# Total spin of a general determinant from its magnetisation matrices

## Statement

Let $\chi_\mu$ be $K$ orthonormal spatial functions, each combined with both spin functions $\alpha$ and $\beta$. Spin is measured in units of $\hbar$, and $\sigma_x,\sigma_y,\sigma_z$ are the Pauli matrices. A general determinant $\Phi$ is the normalised Slater determinant of $N$ orthonormal spinors

$$\psi_i=\sum_\mu\chi_\mu\left(C^\alpha_{\mu i}\,\alpha+C^\beta_{\mu i}\,\beta\right),$$

whose coefficients may be complex. Its density matrix $\gamma$ has four $K\times K$ blocks $\gamma^{\sigma\tau}=C^\sigma C^{\tau\dagger}$, with $\sigma,\tau\in\{\alpha,\beta\}$. They define the charge matrix $P$ and the three magnetisation matrices $M_k$, all Hermitian:

$$\begin{aligned}P&=\gamma^{\alpha\alpha}+\gamma^{\beta\beta}, & M_x&=\gamma^{\alpha\beta}+\gamma^{\beta\alpha},\\ M_z&=\gamma^{\alpha\alpha}-\gamma^{\beta\beta}, & M_y&=i\left(\gamma^{\alpha\beta}-\gamma^{\beta\alpha}\right).\end{aligned}\tag{1}$$

**Spin vector and total spin.** For every such determinant,

$$\langle S_k\rangle=\tfrac12\operatorname{Tr}M_k,\tag{2}$$

$$\langle S^2\rangle=|\langle\mathbf S\rangle|^2+\tfrac12\sum_k\operatorname{Tr}M_k^2=|\langle\mathbf S\rangle|^2+N-\tfrac12\operatorname{Tr}P^2.\tag{3}$$

**Variance of a component.** For a real unit vector $\mathbf n$, put $S_n=\mathbf n\cdot\mathbf S$, $M_n=\sum_k n_kM_k$ and $T=\sum_k\operatorname{Tr}M_k^2$. Then

$$\langle S_n^2\rangle-\langle S_n\rangle^2=\tfrac14\left(T-\operatorname{Tr}M_n^2\right).\tag{4}$$

**Unrestricted case.** If $M_x=M_y=0$, the determinant can be written with $N_\alpha$ orthonormal orbitals $f_i^\alpha$ of spin $\alpha$ and $N_\beta$ orthonormal orbitals $f_j^\beta$ of spin $\beta$. With $M_S=(N_\alpha-N_\beta)/2$, equation (3) becomes the unrestricted Hartree–Fock (UHF) formula

$$\langle S^2\rangle=M_S(M_S+1)+N_\beta-\sum_{ij}\left|\langle f_i^\alpha|f_j^\beta\rangle\right|^2.\tag{5}$$

The premises are a single determinant, orthonormal spinors and an orthonormal spatial basis common to both spins. The determinant need not make any energy stationary.

## Proof

### The density matrix as a projector

With the spin factor written first, definitions (1) are equivalent to

$$\gamma=\tfrac12\Big(1\otimes P+\sum_k\sigma_k\otimes M_k\Big).$$

Because the spinors are orthonormal, $\gamma$ projects onto their span, so $\gamma^2=\gamma$ and $\operatorname{Tr}\gamma=N$. The Pauli matrices are traceless and obey $\operatorname{Tr}\sigma_k\sigma_l=2\delta_{kl}$. The equality $\operatorname{Tr}\gamma^2=N$ therefore reads

$$\tfrac12\left(\operatorname{Tr}P^2+T\right)=N.\tag{6}$$

### Mean and variance of a one-electron operator

Complete the occupied spinors $i$ by empty spinors $a$ to an orthonormal basis of the space spanned by all $\chi_\mu\alpha$ and $\chi_\mu\beta$. Let $B$ be a sum of identical Hermitian one-electron operators that map this space into itself with matrix $b$. Spin components qualify, because each $\chi_\mu$ occurs with both spins. Acting on the determinant,

$$B\,\Phi=\Big(\sum_i b_{ii}\Big)\Phi+\sum_{ia}b_{ai}\,\Phi_i^a,$$

where $\Phi_i^a$ has $\psi_i$ replaced by $\psi_a$. The determinants on the right are orthonormal, and $\langle B^2\rangle$ is the squared norm of $B\Phi$. Hence

$$\langle B\rangle=\operatorname{Tr}\gamma b,\qquad\langle B^2\rangle-\langle B\rangle^2=\sum_{ia}|b_{ai}|^2=\operatorname{Tr}\left[\gamma\,b\,(1-\gamma)\,b\right].\tag{7}$$

### Spin algebra

For $B=S_n$ the matrix is $b=\tfrac12\sigma_n\otimes1$, with $\sigma_n=\mathbf n\cdot\boldsymbol\sigma$. The first part of (7) gives $\langle S_n\rangle=\tfrac12\operatorname{Tr}M_n$, which is (2).

Since $b^2=\tfrac14$, the variance is $N/4-\operatorname{Tr}(\gamma b\gamma b)$. The identity $\sigma_n\sigma_k\sigma_n=2n_k\sigma_n-\sigma_k$ shows that $4b\gamma b$ is $\gamma$ with $P$ unchanged and each $M_k$ replaced by $2n_kM_n-M_k$. Therefore

$$4\operatorname{Tr}(\gamma b\gamma b)=\tfrac12\left(\operatorname{Tr}P^2+2\operatorname{Tr}M_n^2-T\right)=N-T+\operatorname{Tr}M_n^2,$$

where the last step uses (6). This proves (4). Adding the variances along $x$, $y$ and $z$ gives

$$\langle S^2\rangle-|\langle\mathbf S\rangle|^2=\tfrac14(3T-T)=\tfrac12T,$$

the first form of (3). Eliminating $T$ by (6) gives the second.

### Reduction to the unrestricted formula

If $M_x=M_y=0$, the blocks $\gamma^{\alpha\beta}$ and $\gamma^{\beta\alpha}$ vanish. Then $\gamma^{\alpha\alpha}$ and $\gamma^{\beta\beta}$ are separately projectors, of ranks $N_\alpha$ and $N_\beta$, and orthonormal bases of their ranges supply the orbitals $f_i^\alpha$ and $f_j^\beta$. It follows that $|\langle\mathbf S\rangle|^2=M_S^2$ and

$$\operatorname{Tr}M_z^2=N-2\operatorname{Tr}\left(\gamma^{\alpha\alpha}\gamma^{\beta\beta}\right)=N-2\sum_{ij}\left|\langle f_i^\alpha|f_j^\beta\rangle\right|^2.$$

Inserting these in (3), with $N/2=M_S+N_\beta$, gives (5).

## Two consequences

**Natural occupations.** The eigenvalues $\nu_p$ of $P$ are the occupations of the spatial natural orbitals and add up to $N$. Equation (3) can thus be written

$$\langle S^2\rangle=|\langle\mathbf S\rangle|^2+\tfrac12\sum_p\nu_p(2-\nu_p).$$

An empty or doubly occupied natural orbital contributes nothing to the last term, and a singly occupied one contributes $1/2$.

**Collinearity.** Call $\Phi$ collinear if it is an eigenfunction of some $S_n$, which means that the variance (4) vanishes. The difference $T-\operatorname{Tr}M_n^2$ is the sum of the traces of the squared magnetisation matrices along two orthogonal directions perpendicular to $\mathbf n$. The trace of a squared Hermitian matrix is the sum of the squared moduli of its elements. Collinearity along $\mathbf n$ is therefore equivalent to the vanishing of both perpendicular matrices, that is, to $\Phi$ being a UHF determinant with $\mathbf n$ as its quantisation axis.

## A coplanar state of stretched H₃

### Model and determinant

Three hydrogen-like centres $j=0,1,2$ lie at the corners of an equilateral triangle. Each carries one orbital $\chi_j$, the three orbitals are orthonormal, and $N=3$. The model is defined by the Hubbard Hamiltonian

$$H=-t\sum_{j\ne l}\sum_\sigma a^\dagger_{j\sigma}a_{l\sigma}+U\sum_j n_{j\alpha}n_{j\beta},\tag{8}$$

where $a^\dagger_{j\sigma}$ creates an electron in $\chi_j$ with spin $\sigma$ and $n_{j\sigma}=a^\dagger_{j\sigma}a_{j\sigma}$. The hopping energy $t$ and the on-site repulsion $U$ are positive. Stretching the triangle is represented by lowering $t$ at fixed $U$.

With $\varphi_j=2\pi j/3$, the ring orbitals

$$g_q=\frac1{\sqrt3}\sum_j e^{iq\varphi_j}\chi_j,\qquad q=0,\pm1,$$

diagonalise the hopping matrix $h$. Their energies are $-2t$ for $g_0$ and $t$ for $g_+$ and $g_-$. For a mixing angle $0\le\theta\le\pi/2$, write $u=\cos(\theta/2)$, $v=\sin(\theta/2)$, $c=\cos\theta$ and $s=\sin\theta$, and occupy

$$\begin{aligned}\psi_1&=u\,g_0\alpha+v\,g_+\beta,\\ \psi_2&=v\,g_-\alpha+u\,g_0\beta,\\ \psi_3&=\left(g_+\alpha+g_-\beta\right)/\sqrt2.\end{aligned}\tag{9}$$

These spinors use disjoint pairs of spin orbitals, so they are orthonormal for every $\theta$.

### Charge and magnetisation matrices

In the ordered basis $(g_0,g_+,g_-)$ the blocks of the density matrix are $\gamma^{\alpha\alpha}=\operatorname{diag}(u^2,\tfrac12,v^2)$, $\gamma^{\beta\beta}=\operatorname{diag}(u^2,v^2,\tfrac12)$ and

$$\gamma^{\alpha\beta}=\frac12\begin{pmatrix}0&s&0\\0&0&1\\s&0&0\end{pmatrix}.$$

Definitions (1) give

$$P=\operatorname{diag}\left(1+c,\;1-\tfrac c2,\;1-\tfrac c2\right),\qquad M_z=\tfrac c2\operatorname{diag}(0,1,-1),$$

$$M_x=\frac12\begin{pmatrix}0&s&s\\s&0&1\\s&1&0\end{pmatrix},\qquad M_y=\frac i2\begin{pmatrix}0&s&-s\\-s&0&1\\s&-1&0\end{pmatrix}.$$

The diagonal elements of any matrix $X$ in the site basis are $X_{jj}=\tfrac13\sum_{qq'}e^{i(q-q')\varphi_j}X_{qq'}$. Each site thus holds $P_{jj}=1$ electron. Its magnetisation vector $\mathbf m_j$, with components $(M_k)_{jj}$, is

$$\mathbf m_j=m\,(\cos\varphi_j,\;\sin\varphi_j,\;0),\qquad m=\frac{1+2s}3.\tag{10}$$

The three vectors have equal lengths and lie in one plane at mutual angles of $2\pi/3$.

### Self-consistency

By Wick's theorem, the double occupancy of a site in a determinant is

$$\langle n_{j\alpha}n_{j\beta}\rangle=\gamma^{\alpha\alpha}_{jj}\gamma^{\beta\beta}_{jj}-\left|\gamma^{\alpha\beta}_{jj}\right|^2=\tfrac14\left(P_{jj}^2-|\mathbf m_j|^2\right).$$

The hopping energy is $\operatorname{Tr}hP=-3tc$, so the total energy is

$$E(\theta)=-3tc+\tfrac34U(1-m^2)=-3tc+\tfrac13U(1-s)(2+s).\tag{11}$$

Its derivative, $3ts-\tfrac13U(1+2s)c$, vanishes when

$$\frac Ut=\frac{9\tan\theta}{1+2\sin\theta}.\tag{12}$$

The right side equals $9/[c\,(2+1/s)]$ and rises monotonically from zero to infinity on $0<\theta<\pi/2$. Each $U/t$ therefore has one root. The derivative changes there from negative to positive, so the root is the minimum of $E$ within the family (9).

This determinant also solves the general Hartree–Fock equations. Differentiating the energy with respect to $\gamma$ gives a Fock matrix consisting of $h$ and the on-site terms $\tfrac12U(P_{jj}-\mathbf m_j\cdot\boldsymbol\sigma)$. By (10), these terms couple $g_q\alpha$ to $g_{q+1}\beta$, with $q$ taken modulo 3, through the element $-\Delta=-Um/2$. After subtraction of the constant $U/2$, the Fock matrix splits into the blocks

$$\begin{pmatrix}-2t&-\Delta\\-\Delta&t\end{pmatrix}\quad\text{and}\quad\begin{pmatrix}t&-\Delta\\-\Delta&t\end{pmatrix}.$$

The first occurs twice, on the pairs $(g_0\alpha,g_+\beta)$ and $(g_0\beta,g_-\alpha)$. Its lower eigenvector is $(u,v)$ when $\tan\theta=2\Delta/(3t)$, which is condition (12). The second acts on $(g_+\alpha,g_-\beta)$ and has $\psi_3$ as its lower eigenvector.

With $W=\sqrt{9t^2/4+\Delta^2}$, the occupied levels $-t/2-W$ (twice) and $t-\Delta$ lie below $t$. The empty levels $-t/2+W$ (twice) and $t+\Delta$ lie above $t$. The spinors (9) are thus the three lowest eigenvectors of their own Fock matrix.

### Total spin from the general formula

All three magnetisation matrices are traceless, so $\langle\mathbf S\rangle=0$. The traces of the squares are

$$\operatorname{Tr}M_x^2=\operatorname{Tr}M_y^2=s^2+\tfrac12,\qquad\operatorname{Tr}M_z^2=\tfrac12c^2,\qquad\operatorname{Tr}P^2=3+\tfrac32c^2.\tag{13}$$

Hence $T=\tfrac32(1+s^2)$ and $\operatorname{Tr}P^2+T=6$, as (6) requires. Both forms of (3) give

$$\langle S^2\rangle=\tfrac34\left(1+\sin^2\theta\right).\tag{14}$$

Equations (12) and (14) are the closed solution, with $\theta$ as parameter.

Although every $\mathbf m_j$ lies in the $xy$ plane, $M_z$ is non-zero for $\theta<\pi/2$. It is purely off-diagonal in the site basis and contributes $c^2/4$ to $\langle S^2\rangle$. In that basis the diagonal elements of the three matrices contribute $\tfrac32m^2$, and the elements between different sites supply the remainder, $(1-s)(7-s)/12$.

The mixed traces $\operatorname{Tr}M_kM_l$ with $k\ne l$ vanish. By (4), the variance of $S_n$ is then $(2+s^2)/8$ for any direction in the plane and $(1+2s^2)/4$ along $z$, and it lies between these values for other directions. It is at least $1/4$, so no rotation of the spin axes turns this state into a UHF determinant.

### Total spin by direct expansion

Multiplying out the three spinors (9) gives eight orthonormal determinants of ring orbitals. Their weights, the squared coefficients, are as follows.

| Occupied spin orbitals | Weight | $S$ |
|---|---|---|
| $g_0\alpha,\ g_-\alpha,\ g_+\alpha$ | $u^2v^2/2$ | $3/2$ |
| $g_+\beta,\ g_0\beta,\ g_-\beta$ | $u^2v^2/2$ | $3/2$ |
| $g_0\alpha,\ g_0\beta,\ g_+\alpha$ | $u^4/2$ | $1/2$ |
| $g_0\alpha,\ g_0\beta,\ g_-\beta$ | $u^4/2$ | $1/2$ |
| $g_+\beta,\ g_-\alpha,\ g_+\alpha$ | $v^4/2$ | $1/2$ |
| $g_+\beta,\ g_-\alpha,\ g_-\beta$ | $v^4/2$ | $1/2$ |
| $g_0\alpha,\ g_-\alpha,\ g_-\beta$ | $u^2v^2/2$ | $1/2$ |
| $g_+\beta,\ g_0\beta,\ g_+\alpha$ | $u^2v^2/2$ | $1/2$ |

The first two have three parallel spins and are quartets. Each of the other six has one closed shell and one unpaired electron and is a doublet. The quartet weight is $w=u^2v^2=s^2/4$, and

$$\langle S^2\rangle=\tfrac34(1-w)+\tfrac{15}4w=\tfrac34\left(1+s^2\right).\tag{15}$$

This reproduces (14) without using the magnetisation matrices.

### Numbers

Let the three centres be hydrogen-like donors in a model semiconductor described by (8), with an assumed repulsion $U$ = 20 meV and assumed hopping energies $t$ = 10, 5, 2 and 1 meV. The results are those of this model. Each row follows from the root of (12), inserted in (10), (11), (13) and (14).

| $t$ (meV) | $\theta$ (rad) | $m$ | $E$ (meV) | $\operatorname{Tr}M_x^2$ | $\operatorname{Tr}M_z^2$ | $\operatorname{Tr}P^2$ | $\langle S^2\rangle$ | $w$ |
|---|---|---|---|---|---|---|---|---|
| 10 | 0.363 | 0.570 | −17.9 | 0.626 | 0.437 | 4.311 | 0.845 | 0.032 |
| 5 | 0.834 | 0.827 | −5.34 | 1.049 | 0.226 | 3.677 | 1.162 | 0.137 |
| 2 | 1.271 | 0.970 | −0.893 | 1.413 | 0.044 | 3.131 | 1.435 | 0.228 |
| 1 | 1.421 | 0.993 | −0.225 | 1.478 | 0.011 | 3.033 | 1.483 | 0.244 |

For $t$ = 5 meV, the magnetisation form of (3) gives 1.1616, the charge form gives 1.1616, and the expansion (15) gives 1.1616. Of this total, 0.1128 comes from $M_z$, a matrix that contributes to none of the site vectors $\mathbf m_j$.

### Limits

As $U/t\to0$, the angle $\theta$ tends to zero and the determinant becomes a pure doublet. Each $\operatorname{Tr}M_k^2$ then equals $1/2$, and the whole of $\langle S^2\rangle=3/4$ comes from the trace term of (3).

On stretching, $\theta$ and $\langle S^2\rangle$ rise monotonically. As $U/t\to\infty$, $P$ becomes the unit matrix and $m\to1$. The spin block of $\gamma$ on each site then has eigenvalues 1 and 0, so each site holds one electron with its spin along $\mathbf m_j$.

The plot below follows $\langle S^2\rangle$ along the root of (12) as a function of $U/t$, together with its site-diagonal part $\tfrac32m^2$, its intersite part $(1-s)(7-s)/12$ and the share $c^2/4$ of the latter that comes from $M_z$ alone. At small $U/t$ the elements between different sites supply most of the doublet value $3/4$. They die away on stretching, and the site-diagonal part comes to carry the whole of the limiting value $3/2$.

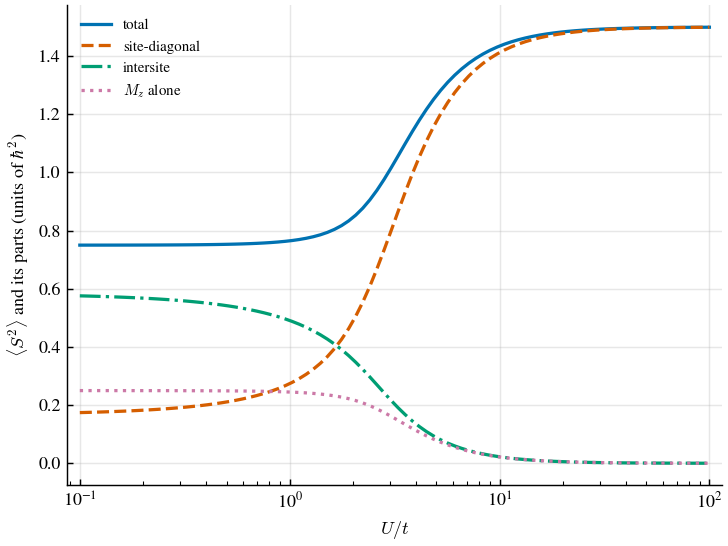

For any such localised determinant, with arbitrary unit vectors $\mathbf m_j$, equations (2) and (3) give

$$\langle S^2\rangle=\tfrac14\left|\mathbf m_0+\mathbf m_1+\mathbf m_2\right|^2+\tfrac32.$$

Three parallel spins give $15/4$, the quartet value. Two parallel spins and one antiparallel give $7/4$, in agreement with (5) for vanishing overlaps. In the coplanar state (9) the three vectors add to zero, which leaves $\langle S^2\rangle=3/2$ and a quartet weight of $1/4$.